\section*{Dwell and refresh in electron-beam-induced deposition: an array of platinum pillars}

\subsection*{Problem}

A focused electron beam writes an array of $M=100$ platinum pillars, each $H=200$~nm tall, by dissociating an adsorbed precursor. The beam current $I=100$~pA is spread uniformly over a disc of diameter $d=20$~nm. The beam dwells on each site for $t_d=2~\mu\mathrm{s}$, jumps without delay to the next, and repeats this pass until the array is finished. Between two visits, each site therefore has a refresh time $t_r=(M-1)t_d$.

The precursor is a model with the following assumed parameters, and all numerical results belong to this model.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value \\
\hline
Impinging precursor flux & $J$ & $2000~\mathrm{nm^{-2}\,s^{-1}}$ \\
Sticking probability on a free site & $s$ & $0.5$ \\
Density of adsorption sites & $n_0$ & $2~\mathrm{nm^{-2}}$ \\
Mean residence time & $\tau$ & $1$~ms \\
Dissociation cross section & $\sigma$ & $0.1~\mathrm{nm^2}$ \\
Deposit volume per dissociated molecule & $V$ & $0.1~\mathrm{nm^3}$ \\
\hline
\end{tabular}
\end{center}

Take these premises. Molecules adsorb on free sites, desorb at a first-order rate and do not diffuse along the surface. Each dissociation leaves one platinum atom in the deposit and frees its site at once. The cross section is an effective value per incident electron, and dissociation is confined to the illuminated disc. The discs do not overlap. The top of each pillar stays flat, and no parameter changes with height.

\begin{enumerate}
\item[(a)] Derive the number of molecules dissociated per unit area in one dwell-refresh cycle, once the coverage has become periodic.
\item[(b)] Evaluate this yield, the platinum atoms deposited per electron and the writing time. Find the height added by the start-up transient.
\item[(c)] Compare with writing the pillars one after another under steady exposure.
\item[(d)] Find the upper limit of the yield per electron as the dwell is varied at fixed $M$, and the longest dwell that retains a fraction $\eta=0.9$ of it.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Yield of a periodic cycle}

Let $n(t)$ be the coverage, counted as adsorbed molecules per unit area, and let $f=4I/(\pi d^2e)$ be the electron flux, with $e$ the elementary charge. With the beam on, adsorption competes with desorption and dissociation:
\begin{equation}
\frac{dn}{dt}=sJ\left(1-\frac{n}{n_0}\right)-\frac{n}{\tau}-\sigma f n .
\label{eq:balance}
\end{equation}
With the beam off, the last term is absent. Collecting the terms proportional to $n$ defines the refresh rate $k$ and the beam-on rate $q$:
\begin{equation}
k=\frac{sJ}{n_0}+\frac{1}{\tau},\qquad q=k+\sigma f .
\label{eq:rates}
\end{equation}
Thus $dn/dt=sJ-qn$ during the dwell and $dn/dt=sJ-kn$ during the refresh. The corresponding steady coverages are
\begin{equation}
n_d=\frac{sJ}{q},\qquad n_r=\frac{sJ}{k}>n_d .
\label{eq:steady}
\end{equation}

Write the coverage at the start of a dwell as $n_s=n_d+y$. The excess $y$ is the stock of precursor above the beam-on steady level. It decays during the dwell according to
\begin{equation}
n(t)=n_d+y\,e^{-qt},\qquad 0\le t\le t_d .
\label{eq:dwell}
\end{equation}
With the abbreviations $a=e^{-qt_d}$ and $b=e^{-kt_r}$, the dwell ends at $n_e=n_d+ya$. The refresh then multiplies the distance from $n_r$ by $b$, so the next dwell starts at
\begin{equation}
n_s'=n_r+(n_d+ya-n_r)\,b .
\label{eq:map}
\end{equation}
Periodicity means $n_s'=n_s$, which gives $y(1-ab)=(n_r-n_d)(1-b)$, or
\begin{equation}
y=(n_r-n_d)\,\frac{1-e^{-kt_r}}{1-e^{-kt_r-qt_d}} .
\label{eq:y}
\end{equation}
The yield per cycle and unit area, $N$, is the dissociation rate $\sigma f n$ integrated over the dwell. Inserting Eq.~\eqref{eq:dwell} gives
\begin{equation}
\boxed{\,N=\sigma f\int_0^{t_d}n\,dt=\sigma f\left[n_dt_d+y\,\frac{1-e^{-qt_d}}{q}\right]}
\label{eq:yield}
\end{equation}
The first term is what steady exposure would deposit in the same beam time. The second is the gain from the precursor stored during the refresh.

\subsubsection*{(b) Numbers for the array}

The beam data give $f=1.99~\mathrm{nm^{-2}}\,\mu\mathrm{s}^{-1}$ and $\sigma f=0.1987~\mu\mathrm{s}^{-1}$. Equations~\eqref{eq:rates} and \eqref{eq:steady} then give
\begin{equation}
\begin{aligned}
k&=1.50~\mathrm{ms^{-1}}, & n_r&=0.667~\mathrm{nm^{-2}},\\
q&=0.2002~\mu\mathrm{s}^{-1}, & n_d&=0.00500~\mathrm{nm^{-2}} .
\end{aligned}
\end{equation}
The surface empties with a time constant $1/q=5.00~\mu\mathrm{s}$ and refills with $1/k=667~\mu\mathrm{s}$. For $t_r=198~\mu\mathrm{s}$, the exponents are $qt_d=0.400$ and $kt_r=0.297$, so $a=0.670$ and $b=0.743$. Equation~\eqref{eq:y} gives $y=0.339~\mathrm{nm^{-2}}$. The coverage therefore swings between $n_s=0.344~\mathrm{nm^{-2}}$ and $n_e=0.232~\mathrm{nm^{-2}}$.

The two terms of Eq.~\eqref{eq:yield} are
\begin{equation}
N=0.0020~\mathrm{nm^{-2}}+0.1109~\mathrm{nm^{-2}}=0.1129~\mathrm{nm^{-2}} .
\end{equation}
The stored precursor supplies $98.2$\% of the deposit. Each dwell starts at $51.5$\% of $n_r$, so treating the refresh as complete, with $y=n_r-n_d$, would overestimate the yield by a factor of $1.94$.

Define the mean coverage during the dwell as $\bar n=N/(\sigma f t_d)$; here $\bar n=0.284~\mathrm{nm^{-2}}$. A dwell delivers $ft_d$ electrons per unit area, so the number of platinum atoms deposited per electron is
\begin{equation}
Y=\frac{N}{ft_d}=\sigma\bar n=0.0284 .
\label{eq:perelectron}
\end{equation}
Each pass adds a mean height $VN=0.0113$~nm, and the array needs $H/(VN)=1.77 \times 10^{4}$ passes. A pass lasts $Mt_d=200~\mu\mathrm{s}$, so the writing time is
\begin{equation}
T=\frac{H}{VN}\,Mt_d=\frac{MH}{V\sigma f\bar n}=3.54~\mathrm{s} .
\label{eq:time}
\end{equation}

For the start-up, let the surface be at $n_r$ before the first dwell, which exceeds the periodic starting value by $n_r-n_s$. By Eq.~\eqref{eq:map}, each cycle multiplies this deviation by $ab=0.498$. By Eq.~\eqref{eq:yield}, a deviation $\delta$ adds $\sigma f\delta(1-a)/q$ to the yield of its dwell. Summing the geometric series gives the extra height
\begin{equation}
\Delta H=V\,\frac{\sigma f}{q}\,\frac{(1-a)(n_r-n_s)}{1-ab}=0.0211~\mathrm{nm} .
\end{equation}
This is less than a thousandth of $H$, which justifies using the periodic yield for all passes in Eq.~\eqref{eq:time}.

\subsubsection*{(c) Comparison with steady exposure}

Under steady exposure the coverage is $n_d$, and a pillar grows at $V\sigma f n_d=99.3$~nm/s. Writing the pillars one after another takes
\begin{equation}
T_{\mathrm{steady}}=\frac{MH}{V\sigma f n_d}=202~\mathrm{s} .
\end{equation}
Cycling is faster by the factor $\bar n/n_d=56.9$. The beam is on throughout both procedures, so the delivered charge falls by the same factor, from $20.2$~nC to $0.354$~nC. The gain arises because the other $M-1$ sites collect precursor while one site is exposed.

\subsubsection*{(d) Choice of dwell}

Since $\coth(qt_d/2)=(1+a)/(1-a)$ and $\coth(kt_r/2)=(1+b)/(1-b)$, the sum of these two functions is $2(1-ab)/[(1-a)(1-b)]$. Equations~\eqref{eq:y} and \eqref{eq:yield} therefore combine into
\begin{equation}
\bar n=n_d+\frac{2(n_r-n_d)}{qt_d\left[\coth(qt_d/2)+\coth(kt_r/2)\right]} .
\label{eq:mean}
\end{equation}
With $t_r=(M-1)t_d$, each term of the denominator is a positive multiple of a function $x\coth x$ with $x$ proportional to $t_d$. Its derivative, $(\sinh 2x-2x)/(2\sinh^2x)$, is positive for $x>0$. Hence $\bar n$ falls monotonically as the dwell lengthens, and it tends to $n_d$ for long dwells.

The upper limit is approached as $t_d\to0$. There $x\coth x\to1$, the denominator tends to $2+2q/[k(M-1)]$, and
\begin{equation}
\bar n_{\max}=\frac{qn_d+(M-1)kn_r}{q+(M-1)k}=\frac{sJ}{k+\sigma f/M}=0.287~\mathrm{nm^{-2}} .
\end{equation}
This is the steady coverage under the time-averaged electron flux $f/M$. Equations~\eqref{eq:perelectron}, \eqref{eq:time} and \eqref{eq:mean} give the following values between the two limits.

\begin{center}
\begin{tabular}{cccc}
\hline
$t_d$ ($\mu$s) & $\bar n$ ($\mathrm{nm^{-2}}$) & $Y$ (atoms per electron) & $T$ (s) \\
\hline
$\to0$ & $0.287$ & $0.0287$ & $3.51$ \\
$2$ & $0.284$ & $0.0284$ & $3.54$ \\
$10$ & $0.233$ & $0.0233$ & $4.32$ \\
$50$ & $0.0711$ & $0.00711$ & $14.2$ \\
$\to\infty$ & $0.00500$ & $5.00 \times 10^{-4}$ & $202$ \\
\hline
\end{tabular}
\end{center}

Because $\bar n$ is monotonic, the condition $\bar n=\eta\,\bar n_{\max}$ has a single root. Solving it numerically with Eq.~\eqref{eq:mean} gives
\begin{equation}
t_d=6.85~\mu\mathrm{s},\qquad T=3.90~\mathrm{s} .
\end{equation}
Any shorter dwell retains more than the required fraction. The specified dwell of $2~\mu\mathrm{s}$ already reaches $99.0$\% of the limiting yield per electron, so shortening it further can save at most $0.96$\% of the writing time.

How quickly is the gain from cycling lost as the dwell lengthens? The plot of $Y$ against $t_d$, at fixed $M=100$ and $I=100$~pA, shows that the yield stays within 10\% of its upper limit up to $t_d=6.85~\mu\mathrm{s}$ and then falls toward the steady-exposure value $\sigma n_d=5.00 \times 10^{-4}$. The curve that assumes a complete refresh, $y=n_r-n_d$, joins the periodic result once $kt_r\gg1$, but lies too high by a factor that approaches 2.32 for short dwells.

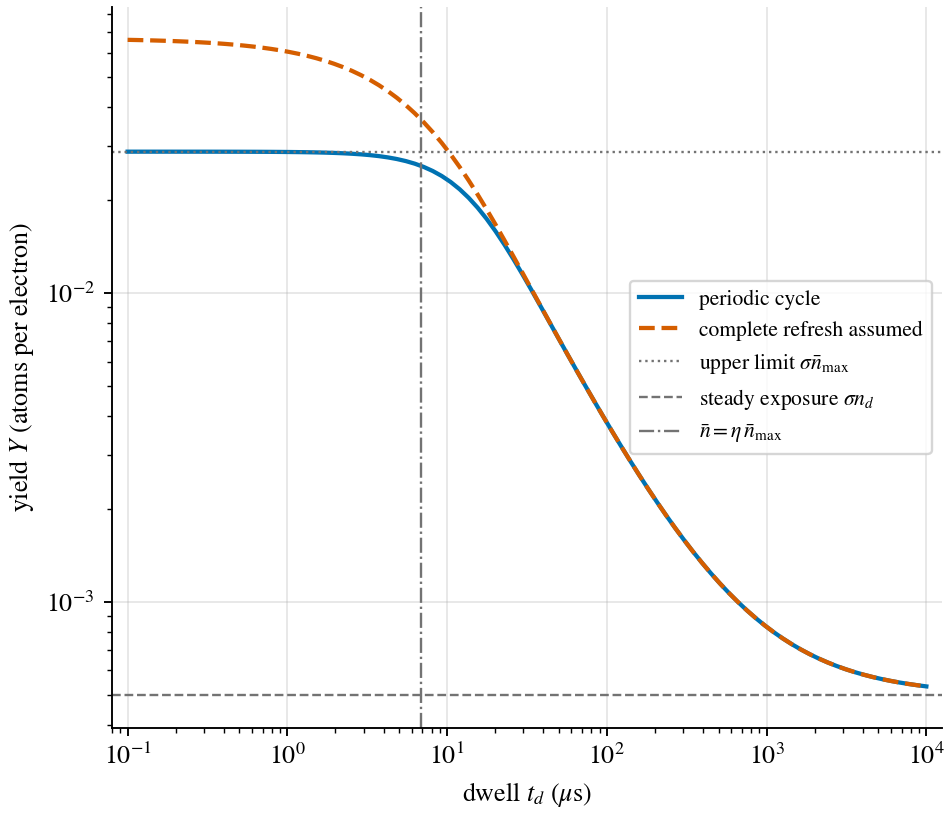

